# Choosing a force tolerance for a reproducible trajectory

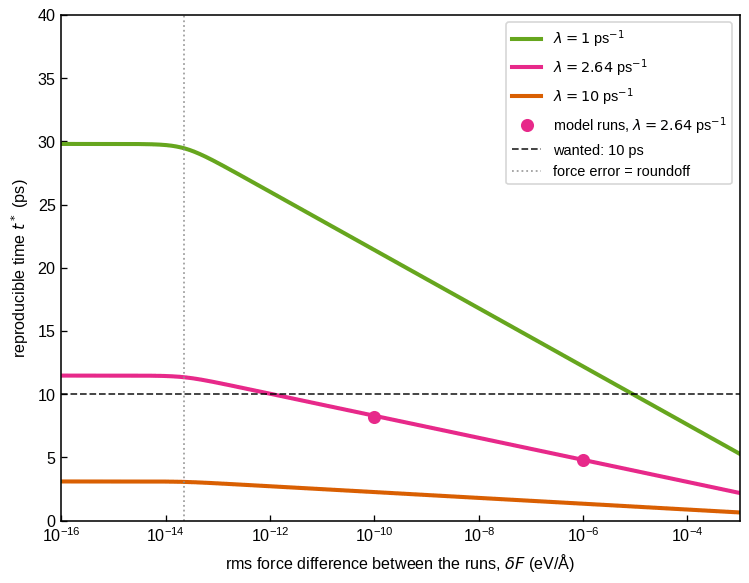

**Problem.** A molecular dynamics run is to be repeated from the same start. The two trajectories must agree within 0.1 Å rms per coordinate for 10 ps. What rms force difference $\delta F$ between the runs may be allowed if small separations grow as $e^{\lambda t}$, with $\lambda = 1$, 2.64 or 10 ps⁻¹?

**Data.** The lines are estimates for atoms of 50 u, a 2 fs step and double-precision positions that round independently in the two runs. The two markers are simulations of a model fluid of 32 repelling atoms, with random noise added to the forces of one run.

**Step 1: find the price of a picosecond.** On the sloping part of a line, a tenfold smaller $\delta F$ adds

$$\Delta t^* = \frac{\ln 10}{\lambda}.$$

For $\lambda = 2.64$ ps⁻¹ this is 0.87 ps. The markers lie four decades apart and differ by about 3.4 ps, or 0.85 ps per decade, so the simulations support the slope.

**Step 2: set the tolerance for $\lambda = 2.64$ ps⁻¹.** Start at the right-hand marker, at $10^{-6}$ eV/Å and 4.8 ps. The missing 5.2 ps cost $5.2/0.87 \approx 6$ decades, which leads to $\delta F \approx 10^{-12}$ eV/Å. The magenta line meets the dashed line there.

**Step 3: add a margin.** The estimate leaves out numerical factors, so allow for a tenfold error in the separation. That is worth one decade of $\delta F$ on the slope.

- **$\lambda = 1$ ps⁻¹:** Find the green line's crossing with the dashed line and move one decade to the left. A setting of $10^{-6}$ eV/Å provides this margin. Now count the decades between the green and magenta crossings: that is what a 2.64 times larger $\lambda$ costs.
- **$\lambda = 2.64$ ps⁻¹:** One decade below the crossing is $10^{-13}$ eV/Å, where the line is already starting to bend. Left of the dotted line, position roundoff dominates, and the whole reserve above 10 ps is only about 1.5 ps.
- **$\lambda = 10$ ps⁻¹:** No force tolerance is enough, since the orange line levels off near 3 ps. Each decimal digit is worth 0.23 ps, so the missing 7 ps would take about 30 more digits in the positions, with force differences reduced to match.

**Choice.** For $\lambda = 1$ ps⁻¹, set $\delta F = 10^{-6}$ eV/Å. For the two larger values, make the runs bitwise identical instead: the same program and hardware, a fixed order of summation and the same initial guesses for any iterative force calculation. Even loosely converged forces then serve, because $\delta F$ measures how far the runs disagree, and an error repeated exactly in both does not separate them. If identical arithmetic cannot be arranged, compare averages over the runs rather than atomic positions at 10 ps.